Dear colleague,

Take $N$ spins $\tfrac12$ on distinct sites $1,\dots,N$, with spin operators $\mathbf s_i$ in units of $\hbar$ and orthonormal states $\alpha_i$ and $\beta_i$ for $s_i^z=+\tfrac12$ and $-\tfrac12$. I call a product with one factor $\alpha$ or $\beta$ for each site a *word*; the $2^N$ words are an orthonormal basis. Since the factors carry site labels, you may write them in any order. A *bond* directed from $i$ to $j$ is the normalised singlet

$$[ij]=\frac{\alpha_i\beta_j-\beta_i\alpha_j}{\sqrt2}=-[ji].\tag{1}$$

A *diagram* is a product of $p$ bonds on disjoint pairs of sites and of $\alpha$ on each remaining site, so it too is normalised. In counting diagrams I disregard the directions of the bonds, which change no more than the sign.

To draw a diagram, place the sites in order on a circle and add one more point, the *pole*, between $N$ and $1$. Draw each bond as a straight chord, and join each unpaired site to the pole. Two chords cross if they meet inside the circle, and a diagram without crossings is a *Rumer diagram*.

## Problem 1. How many states are needed?

Show that a diagram with $p$ bonds has total spin $S$ and projection $M$ given by $S=M=N/2-p$. Find the dimension $f(N,S)$ of the space of states with these quantum numbers.

**Solution.** The raising operator $S_+=\sum_i s_i^+$ annihilates each unpaired $\alpha$. It also annihilates each bond, because it turns both terms of (1) into $\alpha_i\alpha_j$, and they cancel. Hence it annihilates the diagram. Bonds contribute nothing to $S_z$, so $M=(N-2p)/2$, and $\mathbf S^2=S_-S_++S_z(S_z+1)$ gives $S=M$.

The words with $M=S$ contain $p$ letters $\beta$ and number $\binom Np$. Each multiplet of spin $S$ or higher supplies one state with $M=S$, and each multiplet of spin $S+1$ or higher supplies one with $M=S+1$. Subtracting the two counts leaves the number of multiplets of spin $S$:

$$f(N,S)=\binom Np-\binom N{p-1},\qquad p=\frac N2-S,\tag{2}$$

with $\binom N{-1}=0$. Each of these multiplets has one state with $M=S$, so (2) is the dimension sought.

## Problem 2. Removing crossings

For $i<j<k<l$, prove the three-term identities

$$[ik]\,\alpha_j=[ij]\,\alpha_k+[jk]\,\alpha_i,\tag{3}$$

$$[ik][jl]=[ij][kl]+[il][jk].\tag{4}$$

Use them to reduce any diagram to Rumer diagrams.

**Solution.** The right side of (3), multiplied by $\sqrt2$, is

$$\alpha_i\beta_j\alpha_k-\beta_i\alpha_j\alpha_k+\alpha_i\alpha_j\beta_k-\alpha_i\beta_j\alpha_k.$$

The first and last terms cancel, and the other two make $\sqrt2\,[ik]\alpha_j$. Now apply the lowering operator $S_-$, which also annihilates bonds, to (3):

$$[ik]\,\beta_j=[ij]\,\beta_k+[jk]\,\beta_i.$$

Multiply (3) by $\beta_l/\sqrt2$ and this equation by $\alpha_l/\sqrt2$. Their difference is (4).

In your drawing, two crossing chords are the diagonals of a convex quadrilateral. Its corners are $i,j,k,l$ in (4), and $i,j,k$ and the pole in (3). Each term on the right replaces the diagonals by a pair of opposite sides. The triangle inequality, applied to the two triangles that these sides form with the crossing point, shows that the sides are together shorter than the diagonals.

Every replacement therefore lowers the total chord length in both new diagrams. As there are finitely many diagrams, the process ends, and it ends when no crossing is left. Any diagram is thus a combination of Rumer diagrams with integer coefficients.

## Problem 3. The Rumer basis

Show that the Rumer diagrams with $p=N/2-S$ bonds number $f(N,S)$ and form a basis of the states with spin $S$ and $M=S$.

**Solution.** For this problem direct each bond from its lower to its higher label. Assign to a diagram its *leading word*, which has $\beta$ at the higher end of each bond and $\alpha$ elsewhere. Read from site 1, each $\beta$ comes after its partner $\alpha$, so no initial segment contains more $\beta$ than $\alpha$. Call a word with this property *admissible*.

Given an admissible word, read it from the left and bond each $\beta$ to the nearest preceding $\alpha$ that is still free. No free site is left between the ends of the new bond, so the result has no crossing. Any other choice skips a free $\alpha$, whose chord must later run to a higher site or to the pole and cross the new bond. Rumer diagrams and admissible words therefore correspond one to one.

To count them, take an inadmissible word with $p$ letters $\beta$ and find the first site at which the $\beta$ lead by one. Interchange $\alpha$ and $\beta$ up to and including that site; you obtain a word with $p-1$ letters $\beta$. Conversely, any word with $p-1$ letters $\beta$ ends with the $\alpha$ leading by $2S+2$. It has a first site at which they lead by one, and the same interchange there undoes the map. The inadmissible words thus number $\binom N{p-1}$, and by (2) the admissible ones number $f(N,S)$.

For independence, order the words alphabetically, with $\alpha$ before $\beta$. Every other word in the expansion of a diagram arises from the leading word by exchanging the letters on some bonds. The first site that changes is a lower end, where $\alpha$ becomes $\beta$, so the leading word is the earliest in the expansion.

Suppose that a combination of distinct Rumer diagrams with nonzero coefficients vanished. The earliest of their leading words would occur in one diagram and in none of the others, so it could not cancel. The Rumer diagrams are therefore independent, and $f(N,S)$ independent states in a space of that dimension are a basis.

## Problem 4. The island rule

Let $N$ be even and $S=0$. Divide the sites into sublattices $A$ and $B$ of $N/2$ sites each, and let every bond of two diagrams $\Phi$ and $\Phi'$ be directed from $A$ to $B$. When you superimpose the diagrams, each site carries one bond of each, so the bonds form closed loops, the *islands*. A bond common to both diagrams is an island of two sites. Show that, with $n$ islands,

$$\langle\Phi|\Phi'\rangle=2^{\,n-N/2},\tag{5}$$

and that the rule applies to the whole singlet Rumer basis.

**Solution.** By (1), a word occurs in $\Phi$ if and only if its spins are opposite on every bond. Each bond contributes a factor $1/\sqrt2$, with a minus sign when its $A$ end carries $\beta$. The coefficient of the word is therefore

$$(-1)^{N_{\beta A}}\,2^{-N/4},$$

where $N_{\beta A}$ counts the letters $\beta$ on $A$. The sign is fixed by the word itself, so a word common to both diagrams has the same coefficient in each and adds $2^{-N/2}$ to the overlap.

A common word must alternate around every island. Each island has an even number of sites and admits two alternating patterns, independently of the other islands. There are thus $2^n$ common words, which proves (5). The proof did not use the absence of crossings, so (5) also holds for crossed diagrams directed from $A$ to $B$. If you reverse a bond in either diagram, the overlap changes sign.

In a singlet Rumer diagram, the sites between the two ends of a bond are paired among themselves. Their number is even, so the bond joins an odd site to an even one. From here on I take the odd sites as $A$ and direct the bonds of the basis diagrams from odd to even. All their overlaps then follow from (5), and no two of them are orthogonal.

## Problem 5. Spin correlations from the same islands

Put $\epsilon_i=+1$ on $A$ and $\epsilon_i=-1$ on $B$. Under the premises of Problem 4, show that for $i\ne j$

$$\langle\Phi|\mathbf s_i\cdot\mathbf s_j|\Phi'\rangle=\begin{cases}\tfrac34\,\epsilon_i\epsilon_j\,2^{\,n-N/2},& i,j\text{ on one island},\\ 0,& i,j\text{ on different islands}.\end{cases}\tag{6}$$

**Solution.** Both diagrams are singlets and are unchanged by a common rotation of all spins. The three Cartesian terms of the scalar product therefore have equal matrix elements, and you may replace it by $3s_i^zs_j^z$. This operator is diagonal in the words, so the same $2^n$ words contribute as before, each now multiplied by $\pm\tfrac34$.

Around one island the spins alternate and so do the sublattices, which makes the factor $\tfrac34\epsilon_i\epsilon_j$ in every contributing word. If the sites lie on different islands, reversing all spins on the island of $i$ pairs each word with one of opposite factor, and the sum vanishes.

## Problem 6. The structures of benzene

Model benzene by six spins $\tfrac12$, one for each carbon atom, at the corners of a regular hexagon, with no other degree of freedom. Find the singlet Rumer basis and its overlap matrix. Then reduce the crossed diagram $X=[14][36][52]$, which joins opposite corners.

**Solution.** Equation (2) gives $f(6,0)=\binom63-\binom62=5$. The five admissible words yield two Kekulé structures, with three bonds along edges, and three Dewar structures, with one bond across the ring:

| Admissible word | Diagram, directed from odd to even | Type |
|---|---|---|
| $\alpha\beta\alpha\beta\alpha\beta$ | $K_1=[12][34][56]$ | Kekulé |
| $\alpha\alpha\beta\alpha\beta\beta$ | $K_2=[16][32][54]$ | Kekulé |
| $\alpha\alpha\beta\beta\alpha\beta$ | $D_1=[14][32][56]$ | Dewar |
| $\alpha\alpha\alpha\beta\beta\beta$ | $D_2=[16][34][52]$ | Dewar |
| $\alpha\beta\alpha\alpha\beta\beta$ | $D_3=[12][36][54]$ | Dewar |

A rotation of the hexagon preserves the number of islands and carries any pair of these drawings into one of the five pairs below. The last column gives the number $b$ of hexagon edges whose two ends lie on one island.

| Pair | Islands | $n$ | Overlap $2^{n-3}$ | $b$ |
|---|---|---|---|---|
| $K_1,K_1$ | (1, 2) (3, 4) (5, 6) | 3 | $1$ | 3 |
| $D_1,D_1$ | (1, 4) (2, 3) (5, 6) | 3 | $1$ | 2 |
| $K_1,D_1$ | (1, 2, 3, 4) (5, 6) | 2 | $1/2$ | 4 |
| $K_1,K_2$ | (1, 2, 3, 4, 5, 6) | 1 | $1/4$ | 6 |
| $D_1,D_2$ | (1, 4, 3, 2, 5, 6) | 1 | $1/4$ | 6 |

In the order $K_1,K_2,D_1,D_2,D_3$, the overlap matrix is

$$G=\frac14\begin{pmatrix}4&1&2&2&2\\1&4&2&2&2\\2&2&4&1&1\\2&2&1&4&1\\2&2&1&1&4\end{pmatrix}.\tag{7}$$

To reduce $X=-[14][25][36]$, apply (4) four times:

$$\begin{aligned}[14][25]&=[12][45]+[15][24],\\ [24][36]&=[23][46]+[26][34],\\ [15][46]&=[14][56]+[16][45],\\ [15][26]&=[12][56]+[16][25].\end{aligned}$$

Successive substitution gives

$$\begin{aligned}-X={}&[12][36][45]+[14][23][56]+[16][23][45]\\&+[12][34][56]+[16][25][34].\end{aligned}$$

Redirecting the bonds from odd to even, you find

$$X=D_1+D_2+D_3-K_1-K_2.\tag{8}$$

Equations (7) and (8) give $\langle K_1|X\rangle=\tfrac14$ and $\langle D_1|X\rangle=\tfrac12$. The island rule gives the same values directly, since $X$ forms one island with $K_1$ and two with $D_1$.

## Problem 7. The singlet energies

Give the ring the Hamiltonian

$$H=J\sum_{i=1}^{6}\mathbf s_i\cdot\mathbf s_{i+1},\qquad \mathbf s_7=\mathbf s_1,$$

with an assumed coupling $J$ of 2 eV. The results that follow belong to this model. Find the five singlet energies and the amount by which the lowest lies below the mean energy of one Kekulé structure.

**Solution.** Every edge joins $A$ to $B$, so (6) makes each matrix element of $H$ equal to $-\tfrac34Jb\,2^{n-3}$. The table then gives

$$\mathsf H=-\frac{3J}{8}\begin{pmatrix}6&3&4&4&4\\3&6&4&4&4\\4&4&4&3&3\\4&4&3&4&3\\4&4&3&3&4\end{pmatrix}.$$

Since $H$ commutes with the total spin and the five diagrams span the singlets, the singlet energies are the roots of $\mathsf Hc=EGc$, where $c$ is the column of coefficients.

In both matrices, the combinations $K_1-K_2$, $D_1-D_2$ and $D_1+D_2-2D_3$ have vanishing elements with one another and with the sums $K=K_1+K_2$ and $D=D_1+D_2+D_3$. They are therefore eigenstates. The first has $E/J=(-\tfrac94+\tfrac98)/(1-\tfrac14)=-\tfrac32$, and the other two have $E/J=(-\tfrac32+\tfrac98)/(1-\tfrac14)=-\tfrac12$.

For the remaining states $K+rD$, summing the entries of the blocks and putting $x=E/J$ gives

$$\begin{pmatrix}\tfrac{27}4+\tfrac52x&9+3x\\9+3x&\tfrac{45}4+\tfrac92x\end{pmatrix}\begin{pmatrix}1\\r\end{pmatrix}=0.$$

The determinant is $\tfrac94\left(x^2+2x-\tfrac94\right)$, with roots $x=-1\pm\sqrt{13}/2$. The lower root is the lowest of the five, and the first row fixes its $r$:

$$E_0=-\left(1+\frac{\sqrt{13}}2\right)J,\qquad \Psi=K+rD,\qquad r=\frac{\sqrt{13}-1}{6}.\tag{9}$$

Numerically, $r$ is 0.434 and $E_0$ is −5.61 eV. One Kekulé structure has mean energy $-\tfrac94J$, so the lowering is $(2\sqrt{13}-5)J/4$, or 1.11 eV. The sum $K$ has mean energy $-\tfrac{27}{4}J$ divided by $\tfrac52$, which is a lowering of 0.900 eV. Mixing the two Kekulé structures thus supplies 81.4 percent of the total, and the Dewar structures supply the rest.

A shallow minimum appears when you plot the mean energy of $K+\rho D$ against the Dewar admixture $\rho$, with $J$ fixed at 2 eV. The curve passes through the energy of the Kekulé sum at $\rho=0$ and touches $E_0$ at $\rho=r$. The horizontal lines show the two steps of the lowering: 0.900 eV from one Kekulé structure to $K$, and only 0.21 eV more from $K$ to the lowest singlet.

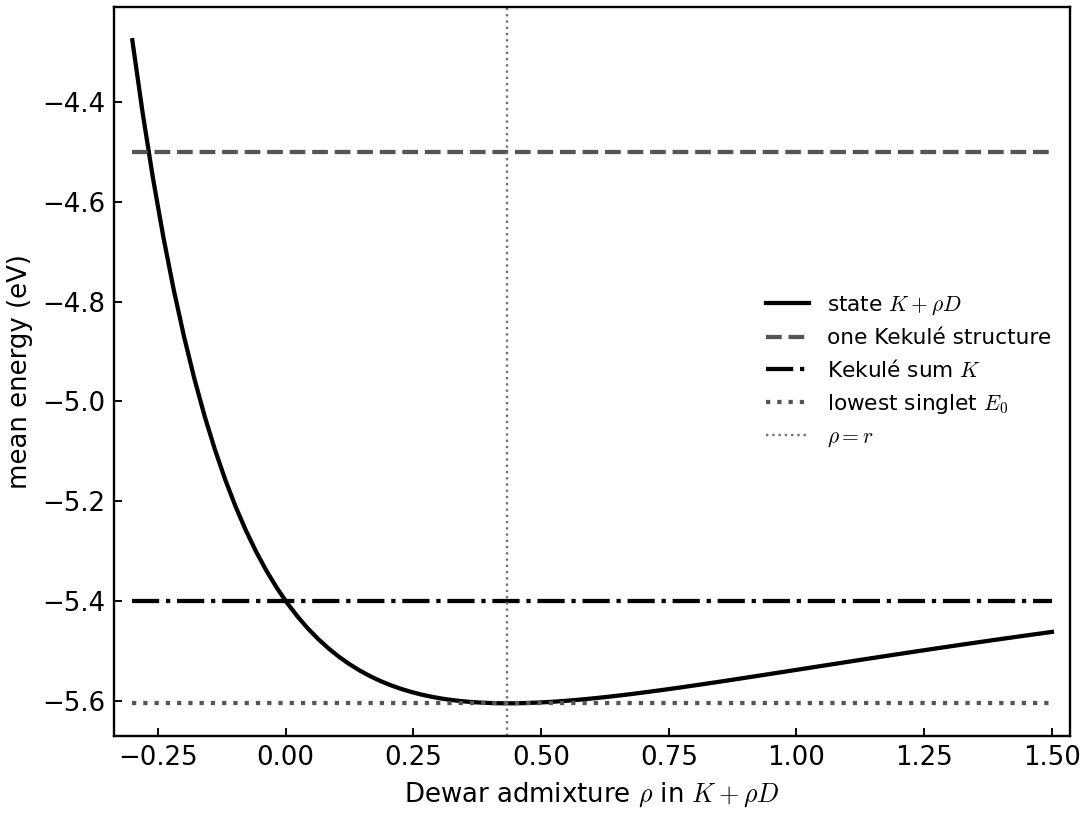

## Problem 8. How much of the state is Kekulé?

Define the weight of structure $a$ as $w_a=c_a(Gc)_a/(c^{\mathsf T}Gc)$, so that the weights sum to one. Find the Kekulé and Dewar weights in $\Psi$. Compare them with the probabilities of projection onto the two subspaces, and find the probability that you would measure two neighbouring spins in a singlet.

**Solution.** From (7) and (9),

$$\langle K|\Psi\rangle=\tfrac52+3r,\qquad \langle D|\Psi\rangle=3+\tfrac92r,\qquad \langle\Psi|\Psi\rangle=\tfrac52+6r+\tfrac92r^2.$$

The two Kekulé structures together have the weight

$$w_K=\frac{\langle K|\Psi\rangle}{\langle\Psi|\Psi\rangle}=\frac12+\frac1{2\sqrt{13}},$$

which is 0.639. Each Kekulé structure therefore has weight 0.319, and each Dewar structure 0.120.

The state $\Psi$ is orthogonal to the three difference combinations of Problem 7. Its projections onto the Kekulé and Dewar subspaces consequently lie along $K$ and $D$, with probabilities

$$P_K=\frac{(\tfrac52+3r)^2}{\tfrac52\langle\Psi|\Psi\rangle},\qquad P_D=\frac{(3+\tfrac92r)^2}{\tfrac92\langle\Psi|\Psi\rangle}.$$

These are 0.971 and 0.916. Their sum exceeds one, as it can because the subspaces are not orthogonal: each Kekulé structure shares two islands with each Dewar structure. You therefore cannot treat "Kekulé" and "Dewar" as exclusive outcomes of one measurement.

The singlet projector for an edge is $\tfrac14-\mathbf s_i\cdot\mathbf s_{i+1}$. Shifting all labels by one interchanges the Kekulé drawings, permutes the Dewar drawings and reverses the direction of all three bonds, so it sends $\Psi$ to $-\Psi$. The six edges thus have equal correlations, each $E_0/(6J)$, and the singlet probability is

$$q=\frac14-\frac{E_0}{6J}=\frac{5+\sqrt{13}}{12}.$$

In a single Kekulé structure, (6) makes this probability alternate between $1$ and $\tfrac14$ around the ring. In the lowest singlet of the model you would find 0.717 on every edge, for any positive $J$.